# CPMG dispersion in fast two-site exchange

**Lecturer:** Take benzene with one $^{13}$C per molecule in a model porous silica interlayer dielectric. The molecule hops between adsorption sites A and B, with populations $p_A+p_B=1$. We assume that each site has one scalar angular frequency, $\omega_A$ or $\omega_B$, that protons are decoupled, and that both sites share the transverse relaxation rate $R_{20}$. Conventions:

- $\Delta\omega=\omega_B-\omega_A$, in rad s⁻¹.
- The rate constants are $k_{A\to B}=p_Bk$ and $k_{B\to A}=p_Ak$, so $k_{A\to B}+k_{B\to A}=k$, the exchange rate $k_\text{ex}$.
- Ideal, instantaneous $\pi$ pulses are separated by $t_c$. The first comes $t_c/2$ after excitation, and echoes are read midway between pulses.
- $R_{2,\text{eff}}$ is the decay rate of the echo amplitude late in a long train.

For $|\Delta\omega|\ll k$, at fixed $kt_c$, the leading-order claim is

$$R_{2,\text{eff}}=R_{20}+\frac{p_Ap_B\Delta\omega^2}{k}\left[1-\frac{2}{kt_c}\tanh\frac{kt_c}{2}\right].$$

**Student:** I won't accept the hyperbolic tangent on trust. Where does it come from?

## First route: the random phase

**Lecturer:** Work in the frame rotating at the mean frequency $p_A\omega_A+p_B\omega_B$. The offset $\delta(t)$ of one molecule is $-p_B\Delta\omega$ in A and $+p_A\Delta\omega$ in B. Its mean is zero, and its variance is

$$p_Ap_B^2\Delta\omega^2+p_Bp_A^2\Delta\omega^2=p_Ap_B\Delta\omega^2.$$

Under the two-site kinetics, any departure from the equilibrium populations decays as $e^{-kt}$. Hence

$$\langle\delta(t)\delta(t+\tau)\rangle=p_Ap_B\Delta\omega^2e^{-k|\tau|}.$$

**Student:** The pulses are missing.

**Lecturer:** Each $\pi$ pulse reverses the accumulated phase. Equivalently, the offset is multiplied by a square wave $s(t)=\pm1$ that changes sign at every pulse. After time $T$ the phase is $\phi=\int_0^Ts(t)\delta(t)\,dt$, up to an overall sign, and the signal is $e^{-R_{20}T}\langle e^{i\phi}\rangle$. The cumulant expansion begins

$$\ln\langle e^{i\phi}\rangle=-\tfrac12\langle\phi^2\rangle+\dots$$

**Student:** You have just thrown away every higher cumulant. A two-valued frequency is not Gaussian.

**Lecturer:** Then let us bound them. Order $n$ times, with gaps $g_1,\dots,g_{n-1}$, and put $x_i=e^{-kg_i}$. Transition probabilities are linear in $e^{-kt}$, so the joint moments, and therefore the joint cumulant of the $n$ offsets, are polynomials in the $x_i$. Setting any $x_i=0$ makes the offsets before and after that gap independent, and the joint cumulant vanishes. It therefore contains the factor $x_1x_2\cdots x_{n-1}$ and is bounded by $C_n|\Delta\omega|^nx_1\cdots x_{n-1}$, where $C_n$ is a number. Integration over the gaps gives a contribution per unit time of at most order $|\Delta\omega|^n/k^{n-1}$. At fixed $kt_c$, the terms with $n\ge3$ are smaller than the second by at least one power of $|\Delta\omega|/k$.

**Student:** Fine. Now the second cumulant.

**Lecturer:** Its contribution to the decay rate is

$$R_\text{ex}=\lim_{T\to\infty}\frac{\langle\phi^2\rangle}{2T}=p_Ap_B\Delta\omega^2\int_0^\infty e^{-k\tau}S(\tau)\,d\tau,$$

where $S(\tau)$ is the time average of $s(t)s(t+\tau)$. For $0\le\tau\le t_c$, the two factors have opposite signs during a fraction $\tau/t_c$ of the time, so $S=1-2\tau/t_c$. Because $s(t+t_c)=-s(t)$, also $S(\tau+t_c)=-S(\tau)$. Summing the intervals as a geometric series with ratio $-e^{-kt_c}$ gives

$$\int_0^\infty e^{-k\tau}S\,d\tau=\frac{1}{1+e^{-kt_c}}\int_0^{t_c}e^{-k\tau}\left(1-\frac{2\tau}{t_c}\right)d\tau.$$

With $E=e^{-kt_c}$, the remaining integral is

$$\frac{1-E}{k}-\frac{2}{t_c}\left[\frac{1-E}{k^2}-\frac{t_cE}{k}\right]=\frac{1+E}{k}-\frac{2(1-E)}{k^2t_c}.$$

Divide by $1+E$ and use $(1-E)/(1+E)=\tanh(kt_c/2)$:

$$R_\text{ex}=\frac{p_Ap_B\Delta\omega^2}{k}\left[1-\frac{2}{kt_c}\tanh\frac{kt_c}{2}\right].$$

## Second route: the magnetisation equations

**Student:** I'd like a derivation without random phases or cumulants.

**Lecturer:** Then follow the complex transverse magnetisations $M_A$ and $M_B$. With the common factor $e^{-R_{20}t}$ removed, the Bloch–McConnell equations between pulses are

$$\dot M_A=-p_BkM_A+p_AkM_B-ip_B\Delta\omega M_A,$$

$$\dot M_B=p_BkM_A-p_AkM_B+ip_A\Delta\omega M_B.$$

Define the total $m=M_A+M_B$ and the imbalance $d=p_BM_A-p_AM_B$. Then $M_A=p_Am+d$ and $M_B=p_Bm-d$, and substitution gives

$$\dot m=-i\Delta\omega\,d,$$

$$\dot d=-kd-ip_Ap_B\Delta\omega\,m-i(p_B-p_A)\Delta\omega\,d.$$

A $\pi$ pulse about the real axis turns each magnetisation into its complex conjugate. Conjugating the variables in alternate intervals makes them continuous and replaces $\Delta\omega$ by $s(t)\Delta\omega$.

**Student:** Now you'll say $m$ is "slow" and freeze it. Why may you?

**Lecturer:** The coefficients have period $2t_c$, so Floquet's theorem supplies solutions of the form $e^{-Rt}$ times a periodic function. At $\Delta\omega=0$ the two decay rates are $0$ and $k$. They are distinct, so the solution that starts from rate $0$ can be expanded in $\Delta\omega/k$ at fixed $kt_c$.

At zeroth order $m=1$ and $d=0$. The equation for $m$ then has no first-order source, so $R$ has no first-order term. Normalise the periodic factor of $m$ to average 1; its first correction is of second order. To first order the imbalance is

$$d=-ip_Ap_B\Delta\omega\,u(t),\qquad \dot u=-ku+s(t).$$

The term with $p_B-p_A$ enters $d$ at second order. Averaging the equation for $m$ over a period at second order gives

$$R=p_Ap_B\Delta\omega^2\,\overline{s(t)u(t)}.$$

**Student:** And $u$ is fixed by what? You have no initial condition.

**Lecturer:** By periodicity. The equation for $u$ has one periodic solution, since the difference of two would decay as $e^{-kt}$. Shifting time by $t_c$ reverses $s$, so $u(t+t_c)=-u(t)$. Start the clock at a pulse that opens an interval with $s=+1$:

$$u(t)=\frac1k+\left(u_0-\frac1k\right)e^{-kt},\qquad u(t_c)=-u_0.$$

The second condition yields

$$u_0=-\frac1k\tanh\frac{kt_c}{2}.$$

Now integrate $\dot u=-ku+1$ over the interval. The left side gives $-2u_0$, so

$$\overline{su}=\frac1{t_c}\int_0^{t_c}u\,dt=\frac1k+\frac{2u_0}{kt_c}=\frac1k\left[1-\frac{2}{kt_c}\tanh\frac{kt_c}{2}\right].$$

The next interval has both $s$ and $u$ reversed and gives the same average. Multiplication by $p_Ap_B\Delta\omega^2$ returns the exchange term; restoring $e^{-R_{20}t}$ adds $R_{20}$.

## A numerical challenge

**Student:** Both routes stop at second order. Show me a calculation that doesn't.

**Lecturer:** Let $L$ be the matrix of the Bloch–McConnell equations for $(M_A,M_B)$. Two echoes multiply the magnetisation by

$$U=e^{Lt_c/2}\,e^{L^*t_c}\,e^{Lt_c/2}.$$

If $\lambda$ is its larger eigenvalue, the exchange contribution is $-\ln\lambda/(2t_c)$, with no expansion in $\Delta\omega$.

For the model, take an assumed exchange rate of 10000 s⁻¹, an assumed $\Delta\omega$ of 800 rad s⁻¹ and an assumed $p_A$ of 0.8. At a pulse spacing of 0.4 ms:

| Calculation | Exchange contribution / s⁻¹ |
|---|---:|
| Second-order formula | 5.3042 |
| Two-echo matrix | 5.3014 |

The relative difference is 5.3 × 10⁻⁴.

## What the curve determines

**Student:** So I fit the curve and read off the populations and the shift difference?

**Lecturer:** Not separately. Write $P=p_Ap_B\Delta\omega^2$ and $x=kt_c/2$. The formula contains $R_{20}$, $k$ and $P$. For $x>0$,

$$\frac{d}{dx}\left(1-\frac{\tanh x}{x}\right)=\frac{\sinh2x-2x}{2x^2\cosh^2x}>0,$$

so the bracket rises strictly from 0 to 1. The limit $t_c\to0$ gives $R_{20}$, and the rise to the limit $t_c\to\infty$ gives $P/k$. The fraction of that rise reached at one finite spacing fixes $x$, hence $k$, and then $P$.

In our model, equal populations with $|\Delta\omega|$ equal to 640 rad s⁻¹ have the same $P$ and give the same second-order curve.

**Student:** What if I can only pulse fast?

**Lecturer:** For $kt_c\ll1$, use $\tanh x=x-x^3/3+\dots$:

$$R_{2,\text{eff}}-R_{20}\simeq\frac{P}{k}\,\frac{x^2}{3}=\frac{p_Ap_B\Delta\omega^2\,k\,t_c^2}{12}.$$

Data described by this quadratic term give $R_{20}$ and the product $Pk$, but not $P$ and $k$ separately.

The exchange contribution $R_{2,\text{eff}}-R_{20}$ from the second-order formula is plotted against the pulse spacing $t_c$, on logarithmic axes, for our model with $k$ = 10000 s⁻¹, $\Delta\omega$ = 800 rad s⁻¹ and $p_A$ = 0.8. At short spacings it follows the quadratic term, and at long ones it bends over towards $P/k$. The two limiting lines cross at $t_c$ = 0.35 ms; data confined to the straight part on the left determine only $Pk$.

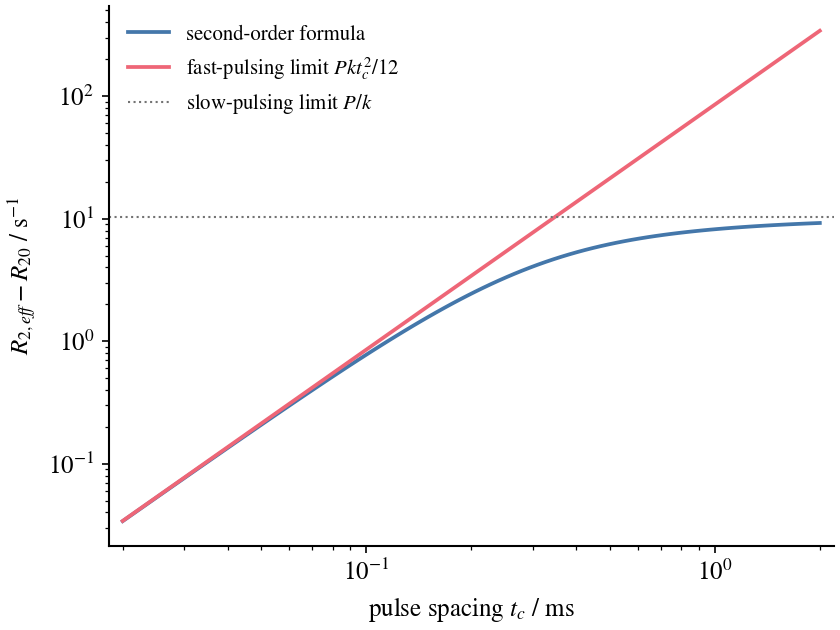

## What each route assumes

**Student:** Then what does each derivation actually need?

**Lecturer:** Both use ideal, equally spaced $\pi$ pulses, a common $R_{20}$, a long train, and leading order in $\Delta\omega/k$ at fixed $kt_c$. The fast-pulsing limit is taken after that expansion. Their other premises differ:

- **Random phase:** The offset is a stationary process with zero mean and an exponential correlation function, and its higher cumulants contribute at higher order. Two-site hopping supplies these properties. The second-cumulant integral itself uses the variance and correlation rate, not the number of sites.
- **Magnetisation equations:** The site magnetisations obey linear, first-order two-site exchange. The route uses Floquet's theorem and the separation of the unperturbed rates $0$ and $k$. It needs neither a phase distribution nor equilibrium site magnetisations at the start, provided the initial state contains the slowly decaying solution.